\section*{Marcus activation free energy from two crossing parabolas}

\subsection*{Statement}

An electron moves from a donor site to an acceptor site. The reactant state $R$ has the electron on the donor, the product state $P$ has it on the acceptor. Let $x$ be the nuclear coordinate that equals $0$ at the equilibrium of $R$ and $1$ at the equilibrium of $P$. Under premises 1 to 3 below, the free energies of the two states along $x$ are
\begin{equation}
G_R(x)=\lambda x^2,\qquad G_P(x)=\lambda(1-x)^2+\Delta G^{0},
\label{eq:parabolas}
\end{equation}
where $\lambda>0$ is the reorganization energy and $\Delta G^{0}$ is the free energy of $P$ minus that of $R$. Transfer takes place at the crossing point
\begin{equation}
x^{*}=\frac{\lambda+\Delta G^{0}}{2\lambda},
\label{eq:xstar}
\end{equation}
and the activation free energies of the forward and reverse transfers are
\begin{equation}
\Delta G_f^{*}=\frac{(\lambda+\Delta G^{0})^2}{4\lambda},\qquad
\Delta G_r^{*}=\frac{(\lambda-\Delta G^{0})^2}{4\lambda}.
\label{eq:barriers}
\end{equation}
They satisfy
\begin{equation}
\Delta G_f^{*}-\Delta G_r^{*}=\Delta G^{0}.
\label{eq:difference}
\end{equation}
With premise 4 added, the rate constants $k_f$ and $k_r$ obey detailed balance,
\begin{equation}
\frac{k_f}{k_r}=\exp\left(-\frac{\Delta G^{0}}{k_BT}\right).
\label{eq:balance}
\end{equation}

\subsection*{Premises and conventions}

All energies are per transferred electron. The symbol $e$ denotes the positive elementary charge, $T$ the temperature, and $\beta=1/(k_BT)$. A negative $\Delta G^{0}$ means that the forward transfer lowers the free energy.

\textbf{Premise 1: harmonic surfaces with equal force constants.} The nuclear configuration is described by coordinates $q=(q_1,\dots,q_N)$, measured from the equilibrium of $R$. The potential energies of the two diabatic states, in which the electron stays on its site, are
\begin{equation}
U_R(q)=\frac12\sum_i f_i q_i^2,\qquad
U_P(q)=\frac12\sum_i f_i (q_i-d_i)^2+\Delta E,
\label{eq:U}
\end{equation}
with all $f_i>0$ and at least one displacement $d_i$ different from zero. The quantities $f_i$, $d_i$ and $\Delta E$ do not depend on temperature.

\textbf{Premise 2: classical nuclei in equilibrium.} Before a transfer, the nuclei follow the classical canonical distribution of the state that the electron occupies. The kinetic energy is the same function of the momenta in both states, so its contribution to the free energy cancels between them.

\textbf{Premise 3: Franck--Condon transfer.} The electron changes its site while the nuclear positions and momenta stay fixed, and the total energy is conserved. The electronic coupling $V$ between the two states is treated as too weak to change the surfaces in Eq.~(\ref{eq:U}).

\textbf{Premise 4: golden-rule rates.} The coupling $V$ is independent of $q$, each of the two electronic states is nondegenerate, and the rate constants are given by Fermi's golden rule with classical nuclei. This premise enters the results for rates, not the barriers.

\subsection*{Proof 1: the energy gap defines the coordinate}

Subtract the two surfaces in Eq.~(\ref{eq:U}). The terms quadratic in $q_i$ cancel because the force constants are equal:
\begin{equation}
U_P(q)-U_R(q)=\frac12\sum_i f_i d_i^2-\sum_i f_i d_i q_i+\Delta E .
\label{eq:gapraw}
\end{equation}
Define the reorganization energy and the reaction coordinate by
\begin{equation}
\lambda=\frac12\sum_i f_i d_i^2,\qquad
X(q)=\frac{1}{2\lambda}\sum_i f_i d_i q_i .
\label{eq:defs}
\end{equation}
The sum for $\lambda$ is positive by premise 1, so the division is allowed. At the reactant equilibrium $q=0$ the coordinate is $X=0$. At the product equilibrium $q=d$ it is $X=2\lambda/(2\lambda)=1$. Equation~(\ref{eq:gapraw}) becomes
\begin{equation}
U_P(q)-U_R(q)=\lambda+\Delta E-2\lambda X(q).
\label{eq:gap}
\end{equation}
The energy gap therefore depends on the $N$ nuclear coordinates through the single number $X$.

The definition of $\lambda$ also has a direct energetic meaning. From Eq.~(\ref{eq:U}), $U_P(0)-U_P(d)=\lambda$. This is the energy needed to bring the nuclei from the product equilibrium to the reactant equilibrium while the electron stays on the acceptor.

\subsection*{Proof 2: the free energies are parabolas}

For each state $S=R,P$ define the configuration integral and its part at a fixed value $x$ of the coordinate:
\begin{equation}
Z_S=\int e^{-\beta U_S(q)}\,dq,\qquad
I_S(x)=\int \delta\bigl(x-X(q)\bigr)e^{-\beta U_S(q)}\,dq .
\label{eq:integrals}
\end{equation}
Their ratio $p_S(x)=I_S(x)/Z_S$ is the equilibrium probability density of $x$ in state $S$. The free energy along $x$, with its zero at the reactant minimum, is defined by
\begin{equation}
G_S(x)=-k_BT\ln\frac{I_S(x)}{I_R(0)} .
\label{eq:Gdef}
\end{equation}

In state $R$ the coordinates $q_i$ are independent Gaussian variables with mean zero and variance $k_BT/f_i$. The coordinate $X$ is a linear combination of them, so it is Gaussian with mean zero. Its variance is the sum of the variances of the terms:
\begin{equation}
\sigma^2=\frac{1}{4\lambda^2}\sum_i f_i^2d_i^2\,\frac{k_BT}{f_i}
=\frac{k_BT}{4\lambda^2}\,2\lambda=\frac{k_BT}{2\lambda}.
\label{eq:variance}
\end{equation}
The density in state $R$ is thus
\begin{equation}
p_R(x)=\sqrt{\frac{\beta\lambda}{\pi}}\;e^{-\beta\lambda x^2}.
\label{eq:pR}
\end{equation}
In state $P$ the variables $q_i-d_i$ have this same distribution. The mean of $X$ moves to $1$ and the variance is unchanged, which gives
\begin{equation}
p_P(x)=\sqrt{\frac{\beta\lambda}{\pi}}\;e^{-\beta\lambda(1-x)^2}.
\label{eq:pP}
\end{equation}
The substitution $q=d+s$ in the integral $Z_P$ turns it into $Z_R$ times a constant:
\begin{equation}
Z_P=e^{-\beta\Delta E}Z_R .
\label{eq:Z}
\end{equation}
The free energy difference of the two states follows as
\begin{equation}
\Delta G^{0}=-k_BT\ln\frac{Z_P}{Z_R}=\Delta E .
\label{eq:DG0}
\end{equation}
Now insert $I_S=Z_Sp_S$ into Eq.~(\ref{eq:Gdef}). For $S=R$ the factors $Z_R$ and the square roots cancel, and $G_R(x)=\lambda x^2$ remains. For $S=P$ the square roots cancel again, and the ratio $Z_P/Z_R$ contributes $\Delta G^{0}$, so that $G_P(x)=\lambda(1-x)^2+\Delta G^{0}$. This proves Eq.~(\ref{eq:parabolas}).

\subsection*{Proof 3: the crossing point}

By premise 3 the momenta do not change during the transfer, so the nuclear kinetic energy does not change either. Conservation of the total energy then requires
\begin{equation}
U_R(q)=U_P(q)
\label{eq:FC}
\end{equation}
at the configuration where the electron moves. This is a condition on potential energies. To express it through the free energies, subtract the parabolas in Eq.~(\ref{eq:parabolas}):
\begin{equation}
G_P(x)-G_R(x)=\lambda(1-2x+x^2)+\Delta G^{0}-\lambda x^2=\lambda+\Delta G^{0}-2\lambda x .
\label{eq:Ggap}
\end{equation}
With $\Delta G^{0}=\Delta E$, the right-hand side is the potential energy gap of Eq.~(\ref{eq:gap}) at $X(q)=x$. Hence $U_R=U_P$ holds at a configuration if and only if $G_R=G_P$ holds at its value of $x$. Setting Eq.~(\ref{eq:Ggap}) to zero gives one solution because the expression is linear in $x$ with slope $-2\lambda\neq0$. That solution is $x^{*}$ in Eq.~(\ref{eq:xstar}).

\subsection*{Proof 4: the barriers}

The forward activation free energy is the free energy at the crossing minus that at the reactant minimum:
\begin{equation}
\Delta G_f^{*}=G_R(x^{*})-G_R(0)=\lambda\left(\frac{\lambda+\Delta G^{0}}{2\lambda}\right)^2
=\frac{(\lambda+\Delta G^{0})^2}{4\lambda}.
\label{eq:forward}
\end{equation}
The reverse transfer starts at the product minimum $x=1$ and passes the same crossing point. Since $1-x^{*}=(\lambda-\Delta G^{0})/(2\lambda)$,
\begin{equation}
\Delta G_r^{*}=G_P(x^{*})-G_P(1)=\lambda(1-x^{*})^2=\frac{(\lambda-\Delta G^{0})^2}{4\lambda}.
\label{eq:reverse}
\end{equation}
This proves Eq.~(\ref{eq:barriers}). In the difference of the two squares the terms $\lambda^2$ and $(\Delta G^{0})^2$ cancel:
\begin{equation}
\Delta G_f^{*}-\Delta G_r^{*}=\frac{2\lambda\Delta G^{0}+2\lambda\Delta G^{0}}{4\lambda}=\Delta G^{0},
\label{eq:diffproof}
\end{equation}
which is Eq.~(\ref{eq:difference}).

The forward barrier is also the lowest potential energy at which the two surfaces of Eq.~(\ref{eq:U}) meet. The Cauchy--Schwarz inequality, applied to the numbers $\sqrt{f_i}\,d_i$ and $\sqrt{f_i}\,q_i$, gives
\begin{equation}
(2\lambda X)^2=\Bigl(\sum_i f_id_iq_i\Bigr)^2\le\Bigl(\sum_i f_id_i^2\Bigr)\Bigl(\sum_i f_iq_i^2\Bigr)=4\lambda U_R(q),
\label{eq:CS}
\end{equation}
so that $U_R(q)\ge\lambda X^2$. On the plane $X=x^{*}$ the bound is $\lambda (x^{*})^2=\Delta G_f^{*}$. The configuration $q=x^{*}d$ lies on this plane and reaches the bound.

\subsection*{Proof 5: detailed balance}

Under premise 4 the forward rate constant is
\begin{equation}
k_f=\frac{2\pi}{\hbar}|V|^2\left\langle\delta\bigl(U_P-U_R\bigr)\right\rangle_R ,
\label{eq:golden}
\end{equation}
where the brackets denote the equilibrium average in state $R$. Equations~(\ref{eq:gap}) and~(\ref{eq:xstar}) give $U_P-U_R=2\lambda(x^{*}-X)$. The rule $\delta(cy)=\delta(y)/|c|$ turns the average into $p_R(x^{*})/(2\lambda)$. With Eq.~(\ref{eq:pR}),
\begin{equation}
k_f=\frac{\pi|V|^2}{\hbar\lambda}\,p_R(x^{*})
=\frac{|V|^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;e^{-\Delta G_f^{*}/k_BT}.
\label{eq:kf}
\end{equation}
For the reverse transfer the average is taken in state $P$, so $p_P(x^{*})$ replaces $p_R(x^{*})$. The factor in front is the same because $|V|^2$ and the width of the distribution are the same:
\begin{equation}
k_r=\frac{|V|^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;e^{-\Delta G_r^{*}/k_BT}.
\label{eq:kr}
\end{equation}
Dividing these rates and using Eq.~(\ref{eq:difference}) yields Eq.~(\ref{eq:balance}). At equilibrium the populations $w_R$ and $w_P$ of the two states have the ratio $w_P/w_R=Z_P/Z_R=e^{-\beta\Delta G^{0}}$. Therefore $k_fw_R=k_rw_P$: the forward and reverse flows cancel. The step from the barrier difference to detailed balance uses the equality of the two prefactors.

\subsection*{Consequences}

\textbf{Dependence on the driving force.} At fixed $\lambda$, differentiation of Eq.~(\ref{eq:forward}) gives
\begin{equation}
\frac{\partial\Delta G_f^{*}}{\partial\Delta G^{0}}=\frac{\lambda+\Delta G^{0}}{2\lambda}=x^{*}.
\label{eq:slope}
\end{equation}
The position of the crossing is thus the fraction of a small change in $\Delta G^{0}$ that appears in the forward barrier. Three cases follow.
\begin{itemize}
\item For $\Delta G^{0}>-\lambda$ the slope is positive, and a more negative $\Delta G^{0}$ lowers the barrier.
\item For $\Delta G^{0}=-\lambda$ the crossing lies at the reactant minimum and the barrier is zero.
\item For $\Delta G^{0}<-\lambda$ the slope is negative, and a more negative $\Delta G^{0}$ raises the barrier. This is the inverted region.
\end{itemize}
The crossing lies between the two minima, $0<x^{*}<1$, if and only if $|\Delta G^{0}|<\lambda$.

\textbf{Apparent activation energy.} In Eq.~(\ref{eq:kf}) let $V$ be independent of temperature, as $\lambda$ and $\Delta G^{0}$ are by premise 1. Then $k_f$ is proportional to $\beta^{1/2}e^{-\beta\Delta G_f^{*}}$, and the slope of an Arrhenius plot gives
\begin{equation}
E_a=-\frac{\partial\ln k_f}{\partial\beta}=\Delta G_f^{*}-\frac{k_BT}{2}.
\label{eq:Ea}
\end{equation}
The difference comes from the temperature dependence of the prefactor.

\subsection*{Illustration: an electron hop between two traps in a gate oxide}

Consider a model gate oxide with two identical electron traps at a distance $a$. Without a field the two states have equal energy, $\Delta E=0$. A uniform electric field of magnitude $F$ points from the acceptor trap to the donor trap. The force on the electron then points from the donor to the acceptor, and the hop lowers its energy by $eFa$. The field is taken to act on the transferred electron alone, so it adds the constant $-eFa$ to $U_P-U_R$ and leaves $\lambda$ unchanged. With Eq.~(\ref{eq:DG0}),
\begin{equation}
\Delta G^{0}=-eFa,\qquad
\Delta G_f^{*}=\frac{(\lambda-eFa)^2}{4\lambda}=\frac{\lambda}{4}-\frac{eFa}{2}+\frac{(eFa)^2}{4\lambda}.
\label{eq:field}
\end{equation}

The parameters of the model are an assumed reorganization energy $\lambda=1.2$~eV, an assumed trap distance $a=1.0$~nm and an assumed field $F=0.1$~V/nm. The temperature is 300~K, where $k_BT=25.9$~meV.

\textbf{Driving force and crossing.} The field energy is $eFa=0.100$~eV, so $\Delta G^{0}=-0.100$~eV. Equation~(\ref{eq:xstar}) places the crossing at $x^{*}=0.458$, between the two minima.

\textbf{Barriers.} Equation~(\ref{eq:barriers}) gives $\Delta G_f^{*}=0.252$~eV for the hop along the electric force and $\Delta G_r^{*}=0.352$~eV for the hop back. Their difference is $\Delta G^{0}$, as Eq.~(\ref{eq:difference}) requires. Without the field both barriers equal $\lambda/4=0.300$~eV. The field lowers the forward barrier by 47.9~meV. This is less than $eFa/2=50.0$~meV because of the positive quadratic term in Eq.~(\ref{eq:field}).

The plot below shows the two free energies of Eq.~(\ref{eq:parabolas}) for $\lambda=1.2$~eV and $\Delta G^{0}=-0.100$~eV. The parabolas cross at the height $\Delta G_f^{*}$ above the reactant minimum, marked by the horizontal line. The product minimum lies below the reactant minimum, so the barrier for the hop back is higher.

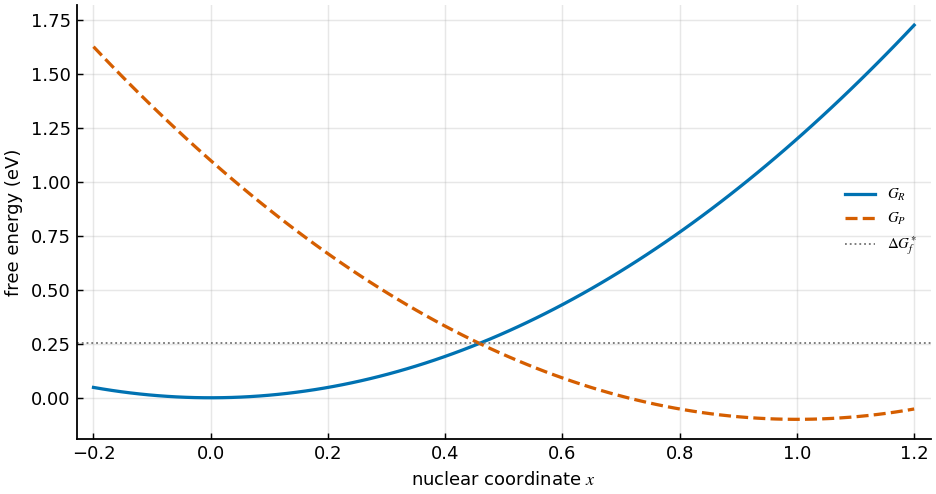

\textbf{Rates.} The forward barrier amounts to 9.75 times $k_BT$. Equation~(\ref{eq:Ea}) gives an apparent activation energy of 0.239~eV. By Eq.~(\ref{eq:balance}) the forward rate constant is 47.9 times the reverse one. This ratio depends on the field energy and the temperature, while $\lambda$ and $V$ cancel from it.